# Field tuning of a quartic paraelectric film behind a dead layer

## Model and conventions

- SI units; all fields lie along the plate normal. The film has thickness $t_f$ and uniform polarization $P$. $E$ is the macroscopic field inside it, and $D=\varepsilon_0E+P$.
- Film law: $E=AP+BP^3$ with $A,B>0$.
- Differential susceptibility: $\chi=dP/dE$, not divided by $\varepsilon_0$, so $\chi(0)=1/A$. Tuning depth: $n=1-A\chi$.
- In series lies a linear dead layer of thickness $t_d$ and constant relative permittivity $\varepsilon_d$.
- There is no free charge between the electrodes and no built-in voltage. The applied voltage is $V>0$.

**Setting.** A model capacitor stands in for SrTiO$_3$ at 80 K and low field. Temperature enters through the film coefficients, which are assumed:

- relative zero-field susceptibility $\eta=1/(\varepsilon_0A)=$ 1500 (assumed);
- $B=$ 8 × 10⁹ V m$^5$/C$^3$ (assumed);
- dead layer: $t_d=$ 2 nm and $\varepsilon_d=$ 50 (both assumed);
- film thickness $t_f=$ 100 nm and voltage $V=$ 0.1 V (given).

**Question.** What are $A\chi$ and $n$ of the film at this voltage?

## Tuning law

Since $dE/dP=A+3BP^2>0$, each $E$ belongs to one real $P$. Set

$$P=2\sqrt{\frac{A}{3B}}\,\sinh\frac u3 .$$

With $\sinh u=3\sinh(u/3)+4\sinh^3(u/3)$, the film law becomes

$$E=\frac{2A}{3}\sqrt{\frac{A}{3B}}\,\sinh u
\quad\Longleftrightarrow\quad
\sinh u=\frac{3E}{2A}\sqrt{\frac{3B}{A}} .$$

Inserting $P$ into $\chi=1/(A+3BP^2)$ gives

$$\boxed{\chi(E)=\frac{1}{A\left[1+4\sinh^2(u/3)\right]}}$$

**Small field.** To lowest order $\sinh(u/3)=(\sinh u)/3$, so $2\sinh(u/3)=(E/A)\sqrt{3B/A}$, hence

$$A\chi= 1-\frac{3BE^2}{A^3}+O(E^4).$$

**Large field.** The cubic term dominates, so $P\simeq(E/B)^{1/3}$ and

$$\chi\simeq\frac{1}{3BP^2}\simeq\frac{1}{3B^{1/3}E^{2/3}} .$$

The $E$ in this law is the field inside the film.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

(W1) Take the field from the voltage and the total thickness:

$$E_w=\frac{V}{t_f+t_d}.$$

This gives 9.80 kV/cm.

(W2) Insert $E_w$ into the expression for $\sinh u$. This gives $u_w=$ 0.342.

(W3) The tuning law then yields $A\chi_w=$ 0.950.

**Wrong answer:** $n_w=$ 4.96 %.

## Symptom

Add up the voltages that the attempt implies.

1. At $E_w$ the film has $P_w=2\sqrt{A/(3B)}\,\sinh(u_w/3)=$ 0.0128 C/m$^2$.
2. The film drops $t_fE_w=$ 0.0980 V.
3. Without free charge at the interface, the dead layer carries the same displacement $D_w=\varepsilon_0E_w+P_w$. It drops $t_dD_w/(\varepsilon_0\varepsilon_d)=$ 0.0579 V.
4. The sum is 0.156 V, which exceeds the applied 0.1 V.

The attempt contradicts its own bias condition.

## Faulty line

The fault is the use of W1 as the film field. With $E_f$ in the film and $E_d$ in the dead layer,

$$\frac{V}{t_f+t_d}=\frac{t_fE_f+t_dE_d}{t_f+t_d}.$$

This is a thickness-weighted mean. For $t_d>0$ it equals $E_f$ if and only if $E_d=E_f$. Continuity of $D$ would then require $P/(\varepsilon_0E_f)=\varepsilon_d-1$. At $E_w$ the left side is 1470 and the right side is 49.

W2 and W3 apply a correct law to the wrong field.

## Mended derivation

**Step 1: continuity of $D$.**

$$\varepsilon_0E_f+P=\varepsilon_0\varepsilon_dE_d .$$

**Step 2: voltage balance.** Eliminate $E_d$:

$$V=t_fE_f+t_dE_d=L\,E_f+\frac{t_d}{\varepsilon_0\varepsilon_d}P,\qquad L=t_f+\frac{t_d}{\varepsilon_d}.$$

**Step 3: insert the film law $E_f=AP+BP^3$.**

$$V=aP+bP^3,\qquad a=LA+\frac{t_d}{\varepsilon_0\varepsilon_d},\qquad b=LB .$$

The linear dead layer changes the coefficients and keeps the cubic form. Since $a,b>0$, the same substitution solves it:

$$P=2\sqrt{\frac{a}{3b}}\,\sinh\frac w3,\qquad \sinh w=\frac{3V}{2a}\sqrt{\frac{3b}{a}} .$$

**Step 4: return to the film.**

$$E_f=AP+BP^3,\qquad A\chi=\frac{1}{1+3BP^2/A}.$$

This $\chi$ is the tuning law evaluated at $E_f$.

**Numbers.** $P=$ 0.00826 C/m$^2$ and $E_f=$ 6.27 kV/cm. The film drops 0.0627 V and the dead layer 0.0373 V; together they make up the applied voltage. The small-field parameter $3BE_f^2/A^3$ is 0.0221.

**Answer:** $A\chi=$ 0.979 and $n=$ 2.13 %.

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Field used for the film (kV/cm) | 9.80 | 6.27 |
| $A\chi$ | 0.950 | 0.979 |
| Tuning depth $n$ (%) | 4.96 | 2.13 |
| Sum of voltage drops (V) | 0.156 | 0.100 |

The slip overstates the tuning depth by a factor of 2.33 and understates $\chi$ by 2.89 %.

**Low-field limit of the factor.** For $V\to0$, $P\to V/a$ and $E_f\to AV/a$. Since $n$ then goes as the square of the field,

$$\frac{n_w}{n}\to\left[\frac{a}{A(t_f+t_d)}\right]^2
=\left[\frac{t_f+t_d(1+\eta)/\varepsilon_d}{t_f+t_d}\right]^2 .$$

This limit is 2.46 for the model capacitor. It does not contain $B$: the factor comes from the voltage division.

**Direction of the error.** $E_w$ is a weighted mean of $E_f$ and $E_d$, so $E_w>E_f$ when $E_d>E_f$. By Step 1 this means

$$1+\frac{P}{\varepsilon_0E_f}>\varepsilon_d .$$

Because $\chi$ falls with increasing field, the slip then overstates tuning. With the inequality reversed, it understates tuning.

The wrong tuning depth $n_w$ lies above the mended $n$ at every nonzero voltage shown, and both start from zero at $V=0$. The curves are drawn against the applied voltage for the model capacitor, with $t_f=$ 100 nm, $t_d=$ 2 nm, $\varepsilon_d=$ 50, $\eta=$ 1500 and $B=$ 8 × 10⁹ V m$^5$/C$^3$ held fixed. The vertical line marks the given voltage of 0.1 V.

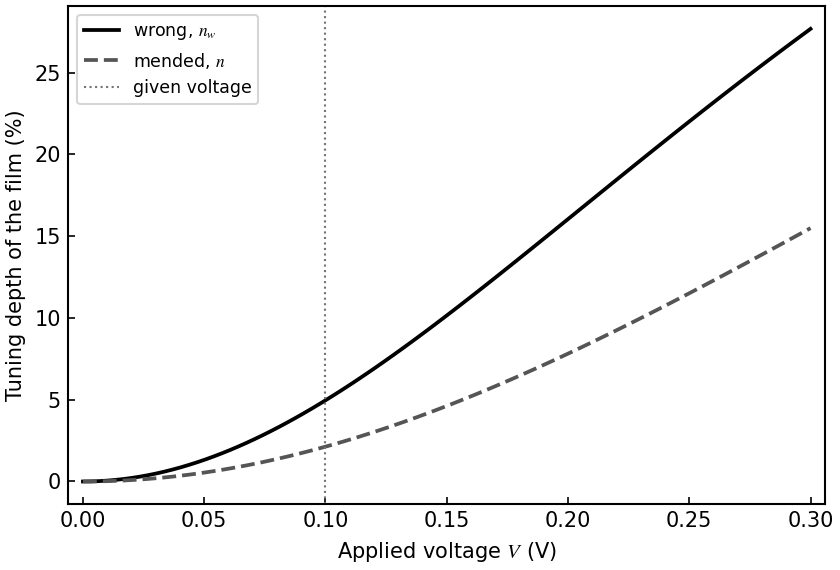

**Effect on the capacitance.** Per unit area, $C=dD/dV$. Differentiating the voltage balance gives

$$\frac1C=\frac{t_f}{\varepsilon_0+\chi}+\frac{t_d}{\varepsilon_0\varepsilon_d}.$$

Putting $\chi_w$ in place of $\chi$ makes $C$ too small by 1.84 %. This is less than the relative error of $\chi$, because the dead-layer term is unaffected by the slip.

All these numbers belong to the model capacitor with its assumed coefficients.